\section*{Three linear wedges and the ternary composition triangle}

\subsection*{Question}

Precursor layers of Hf, Zr and Si for gate-oxide screening are deposited on an equilateral triangle of side $L$ and height $H$. Each element forms a wedge whose atomic areal density is zero along one side and rises linearly to the opposite corner. The three peak values are equal.

\begin{enumerate}
\item[(a)] Express each wedge through the distance from its zero side.
\item[(b)] Show that the total atomic areal density is constant, and find the atomic fractions.
\item[(c)] Show that each ternary composition occurs at one and the same time somewhere on the triangle and at no second point.
\item[(d)] Find the share of the area on which every fraction is at least $q$.
\item[(e)] Find the spread of composition inside a circular measuring spot.
\item[(f)] Find what changes when the peaks are unequal, and apply the result to three wedges of equal peak mass.
\item[(g)] Evaluate the results for a triangle of side 40 mm.
\end{enumerate}

\subsection*{Premises and conventions}

The elements are numbered 1 for Hf, 2 for Zr and 3 for Si. Corner $V_i$ carries the peak of element $i$, and side $i$ is the side opposite $V_i$. The coordinates are
\begin{equation}
V_1=(0,0),\qquad V_2=(L,0),\qquad V_3=\left(\frac{L}{2},H\right),\qquad H=\frac{\sqrt3}{2}L .
\label{eq:corners}
\end{equation}

The areal density $n_i(\mathbf r)$ is the number of atoms of element $i$ per unit substrate area, counted through the whole stack. It is an affine function of position $\mathbf r=(x,y)$, that is, a constant plus a term linear in $x$ and $y$. It vanishes on side $i$ and equals $N>0$ at $V_i$.

The atomic fraction counts the three deposited elements:
\begin{equation}
c_i=\frac{n_i}{n_1+n_2+n_3}.
\label{eq:defc}
\end{equation}
Since $n_i$ is a count through the stack, the order of the layers and their mixing along the film normal do not enter $c_i$. Lateral transport and loss of deposited atoms are excluded by premise. Oxygen added later is not counted in $c_i$.

\subsection*{Solution (a): the wedge as a distance}

Let $\mathbf u_i$ be the unit vector perpendicular to side $i$ that points into the triangle. The distance of an inner point from side $i$ is $d_i=\mathbf u_i\cdot(\mathbf r-\mathbf r_i)$, where $\mathbf r_i$ is any point of side $i$. From the corners in (\ref{eq:corners}),
\begin{equation}
\mathbf u_1=\left(-\frac{\sqrt3}{2},-\frac12\right),\qquad
\mathbf u_2=\left(\frac{\sqrt3}{2},-\frac12\right),\qquad
\mathbf u_3=(0,1).
\label{eq:normals}
\end{equation}
Side 1 contains $V_2$, and sides 2 and 3 contain $V_1$. Inserting these points gives
\begin{equation}
d_1=\frac{\sqrt3\,(L-x)-y}{2},\qquad
d_2=\frac{\sqrt3\,x-y}{2},\qquad
d_3=y .
\label{eq:dist}
\end{equation}

An affine function has a constant gradient $\mathbf g_i$. Because $n_i$ is constant along side $i$, the component of $\mathbf g_i$ along that side is zero. Hence $\mathbf g_i=g_i\mathbf u_i$. Starting from a point of side $i$, where $n_i=0$, one obtains
\begin{equation}
n_i(\mathbf r)=g_i\,\mathbf u_i\cdot(\mathbf r-\mathbf r_i)=g_i\,d_i(\mathbf r).
\end{equation}
At $V_i$ the distance is the triangle height, $d_i=H$, and the areal density is $N$. Therefore $g_i=N/H$ and
\begin{equation}
n_i(\mathbf r)=N\,\frac{d_i(\mathbf r)}{H}.
\label{eq:wedge}
\end{equation}

\subsection*{Solution (b): constant total and atomic fractions}

Adding the three distances in (\ref{eq:dist}) cancels $x$ and $y$:
\begin{equation}
d_1+d_2+d_3=\frac{\sqrt3L-\sqrt3x-y+\sqrt3x-y+2y}{2}
=\frac{\sqrt3}{2}L=H .
\label{eq:viviani}
\end{equation}
The same statement follows from areas. Lines from an inner point to the corners cut the triangle into three triangles with base $L$ and heights $d_1$, $d_2$, $d_3$. Their areas add up to $LH/2$, so the heights add up to $H$.

With (\ref{eq:wedge}) the total areal density becomes
\begin{equation}
n_1+n_2+n_3=\frac{N}{H}\,(d_1+d_2+d_3)=N .
\label{eq:total}
\end{equation}
It has the same value at every point. Dividing (\ref{eq:wedge}) by (\ref{eq:total}) gives the required result:
\begin{equation}
c_i(\mathbf r)=\frac{d_i(\mathbf r)}{H}.
\label{eq:main}
\end{equation}

Two families of lines follow. On a line parallel to side $i$ the distance $d_i$ is fixed, so $c_i$ is fixed. On a straight line from $V_i$ to side $i$ the distances from the other two sides grow in proportion, because both vanish at $V_i$ and both are affine. The ratio of the other two fractions is therefore constant along this line, apart from $V_i$ itself, where both are zero.

\subsection*{Solution (c): every composition at one point}

A ternary composition is a set of three numbers with
\begin{equation}
c_1\ge0,\qquad c_2\ge0,\qquad c_3\ge0,\qquad c_1+c_2+c_3=1 .
\label{eq:simplex}
\end{equation}
Each point of the triangle gives such a set, since its distances are non-negative and obey (\ref{eq:viviani}).

For the converse, solve (\ref{eq:main}) for the position. The third fraction gives $y=Hc_3$. The second gives
\begin{equation}
c_2=\frac{\sqrt3\,x-y}{2H}=\frac{x}{L}-\frac{c_3}{2},
\end{equation}
where $\sqrt3/(2H)=1/L$ was used. Hence
\begin{equation}
x=L\left(c_2+\frac{c_3}{2}\right),\qquad y=Hc_3 .
\label{eq:inverse}
\end{equation}
A given composition thus fixes both coordinates, and no second point can have it.

It remains to show that the point lies on the triangle. Inserting (\ref{eq:inverse}) into (\ref{eq:dist}) gives $d_2=Hc_2$ and $d_3=Hc_3$. The first distance is
\begin{equation}
d_1=H-d_2-d_3=H(1-c_2-c_3)=Hc_1 .
\end{equation}
All three are non-negative. The triangle, with its sides included, is the set of points for which the three expressions in (\ref{eq:dist}) are non-negative, so the point belongs to it. The map between position and composition is one-to-one and covers the full composition triangle. In vector form (\ref{eq:inverse}) reads $\mathbf r=c_1V_1+c_2V_2+c_3V_3$.

\subsection*{Solution (d): share of area}

Take $c_2$ and $c_3$ as independent composition variables. Their derivatives with respect to position are
\begin{equation}
\frac{\partial c_2}{\partial x}=\frac1L,\qquad
\frac{\partial c_2}{\partial y}=-\frac1{2H},\qquad
\frac{\partial c_3}{\partial x}=0,\qquad
\frac{\partial c_3}{\partial y}=\frac1H .
\end{equation}
The determinant of these derivatives converts the area elements:
\begin{equation}
dc_2\,dc_3=\frac{1}{LH}\,dx\,dy .
\label{eq:jac}
\end{equation}
The factor is constant, so equal areas of the substrate correspond to equal areas of the composition diagram. The whole substrate has area $LH/2$ and the whole range of $(c_2,c_3)$ has area $1/2$.

Let $0\le q\le1/3$. The conditions $c_1\ge q$, $c_2\ge q$, $c_3\ge q$ restrict $c_3$ to the interval from $q$ to $1-2q$, and for each $c_3$ they restrict $c_2$ to the interval from $q$ to $1-q-c_3$. The share of the area is
\begin{equation}
f(q)=2\int_q^{1-2q}(1-2q-c_3)\,dc_3=(1-3q)^2 .
\label{eq:share}
\end{equation}

\subsection*{Solution (e): composition inside a measuring spot}

Let a circular spot of diameter $s$ lie wholly on the triangle, with its centre at $\mathbf r_0$. A point of the spot is displaced from the centre by a distance $\rho$ at an angle $\theta$ to $\mathbf u_i$. From (\ref{eq:main}),
\begin{equation}
c_i=c_i(\mathbf r_0)+\frac{\rho\cos\theta}{H}.
\label{eq:local}
\end{equation}
The cosine averages to zero over $\theta$. The mean composition of the spot, with uniform weight per area, is therefore the composition at its centre.

The largest difference of $c_i$ inside the spot occurs between the two ends of the diameter parallel to $\mathbf u_i$:
\begin{equation}
\Delta c=\frac{s}{H}.
\label{eq:span}
\end{equation}
The mean square deviation is
\begin{equation}
\sigma_c^2=\frac{4}{\pi s^2}\int_0^{2\pi}\!\int_0^{s/2}\frac{\rho^2\cos^2\theta}{H^2}\,\rho\,d\rho\,d\theta
=\frac{4}{\pi s^2}\,\frac{\pi}{H^2}\,\frac{s^4}{64}=\frac{s^2}{16H^2}.
\end{equation}
The root-mean-square deviation is then
\begin{equation}
\sigma_c=\frac{s}{4H}.
\label{eq:rms}
\end{equation}
Both measures are the same for the three elements and for every position of the spot, because the three gradients have the common magnitude $1/H$.

\subsection*{Solution (f): unequal peaks and mass monitoring}

Let the peaks be $N_1$, $N_2$, $N_3$, all positive. The argument of part (a) holds for each wedge separately, so $n_i=N_id_i/H$ and
\begin{equation}
c_i=\frac{N_id_i}{N_1d_1+N_2d_2+N_3d_3}.
\label{eq:unequal}
\end{equation}
At corner $V_i$ the total areal density is $N_i$. A constant total therefore requires equal peaks, and by part (b) equal peaks are sufficient.

To invert (\ref{eq:unequal}), write $S$ for its denominator. Then $d_i=Sc_i/N_i$. Summing over $i$ and using (\ref{eq:viviani}) fixes $S$, and
\begin{equation}
d_i=H\,\frac{c_i/N_i}{c_1/N_1+c_2/N_2+c_3/N_3}.
\label{eq:inverseunequal}
\end{equation}
These distances are non-negative and add up to $H$, so by part (c) they belong to one point of the triangle. Unequal peaks thus keep the full range of compositions. With equal peaks a composition lies at $d_i=Hc_i$. For $c_i>0$, equation (\ref{eq:inverseunequal}) gives this distance only if $N_i=1/(c_1/N_1+c_2/N_2+c_3/N_3)$. The right-hand side is the same for all three elements, so unequal peaks move every composition in which all three fractions are non-zero to another position.

A monitor that reads mass per area must be set through the atomic masses $M_i$. Equal atomic peaks require the mass peaks
\begin{equation}
m_i=N M_i .
\label{eq:mass}
\end{equation}
Suppose instead that all three wedges have the same peak mass per area $m_0$. Then $N_i=m_0/M_i$. At the centroid $d_1=d_2=d_3=H/3$, and (\ref{eq:unequal}) gives
\begin{equation}
c_i^{\mathrm{cen}}=\frac{1/M_i}{1/M_1+1/M_2+1/M_3}.
\label{eq:centroid}
\end{equation}
The composition with three equal fractions follows from (\ref{eq:inverseunequal}) with $c_i=1/3$. It lies at the distances
\begin{equation}
d_i^{\mathrm{eq}}=H\,\frac{M_i}{M_1+M_2+M_3}.
\label{eq:equimolar}
\end{equation}

\subsection*{Solution (g): numerical illustration for Hf--Zr--Si}

The given data are the side $L=40$ mm, the common peak $N=100\ \mathrm{nm^{-2}}$, a spot diameter $s=1$ mm, and the atomic masses 178.49 amu for Hf, 91.224 amu for Zr and 28.085 amu for Si. The height is
\begin{equation}
H=\frac{\sqrt3}{2}L=34.6\ \mathrm{mm}.
\end{equation}

\paragraph{From position to composition.} The spot is centred at $x=22$ mm and $y=12$ mm, measured from the Hf corner with the $x$ axis towards the Zr corner. Equations (\ref{eq:dist}), (\ref{eq:main}), (\ref{eq:wedge}) and (\ref{eq:mass}) give the following values. The last column refers to the peak of each wedge.

\begin{center}
\begin{tabular}{lcccc}
Element & $d_i$ (mm) & $c_i$ & $n_i$ ($\mathrm{nm^{-2}}$) & $m_i$ ($\mathrm{mg\,m^{-2}}$)\\
\hline
Hf & 9.59 & 0.277 & 27.7 & 29.6\\
Zr & 13.1 & 0.377 & 37.7 & 15.1\\
Si & 12 & 0.346 & 34.6 & 4.66\\
\end{tabular}
\end{center}

Each distance exceeds $s/2$, so the spot lies wholly on the triangle. By (\ref{eq:span}) and (\ref{eq:rms}), the largest difference of an atomic fraction within it is 0.0289, and the root-mean-square deviation is 0.00722.

\paragraph{From composition to position.} For the target fractions 0.5 of Hf, 0.3 of Zr and 0.2 of Si, equation (\ref{eq:inverse}) gives $x=16$ mm and $y=6.93$ mm.

\paragraph{Share of area.} With $q=0.1$, equation (\ref{eq:share}) gives the share 0.490. This is 339 $\mathrm{mm^2}$ out of a total of 693 $\mathrm{mm^2}$.

\paragraph{Wedges of equal peak mass.} If the three mass peaks were equal, the centroid would have the fractions 0.107 of Hf, 0.210 of Zr and 0.682 of Si by (\ref{eq:centroid}), instead of $1/3$ each. The composition with equal fractions would lie 20.8 mm from the Hf zero side, 10.6 mm from the Zr zero side and 3.27 mm from the Si zero side by (\ref{eq:equimolar}). With equal atomic peaks all three distances are $H/3=11.5$ mm.

The relative distance $d_i/H$ is varied from 0 to 1 along the line from the midpoint of side $i$ to corner $V_i$, on which the other two distances are equal. The curves marked Si, Zr and Hf show the fraction $c_i$ of each element along its own line for wedges of equal peak mass, with the atomic masses fixed at 28.085, 91.224 and 178.49 amu; the straight line holds for all three elements when the atomic peaks $N_i$ are equal. Between the ends, equal peak mass raises the Si fraction above this line and lowers those of Zr and Hf, and at $d_i/H=1/3$ the three curves give the centroid fractions stated above.

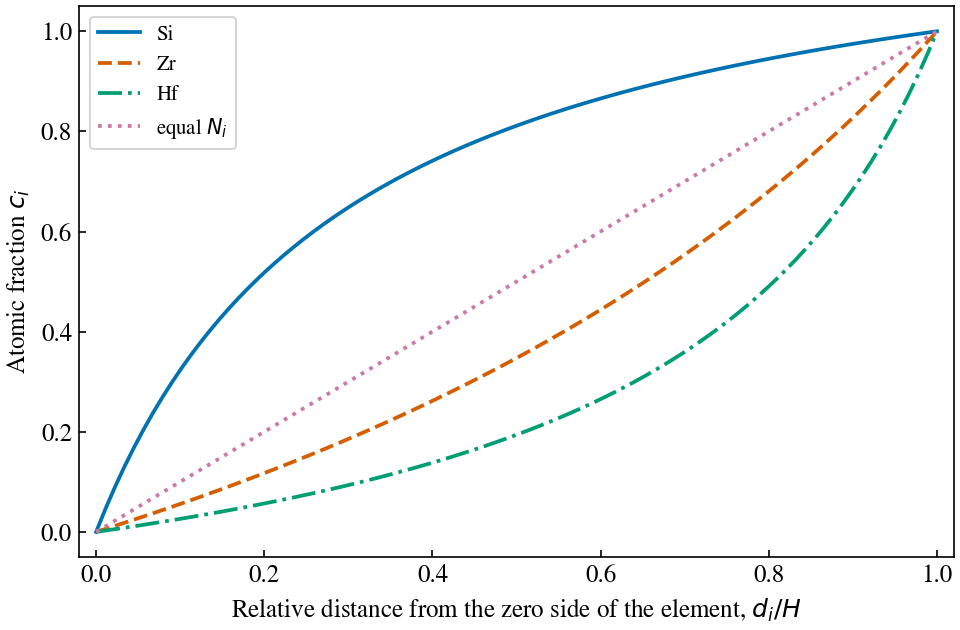

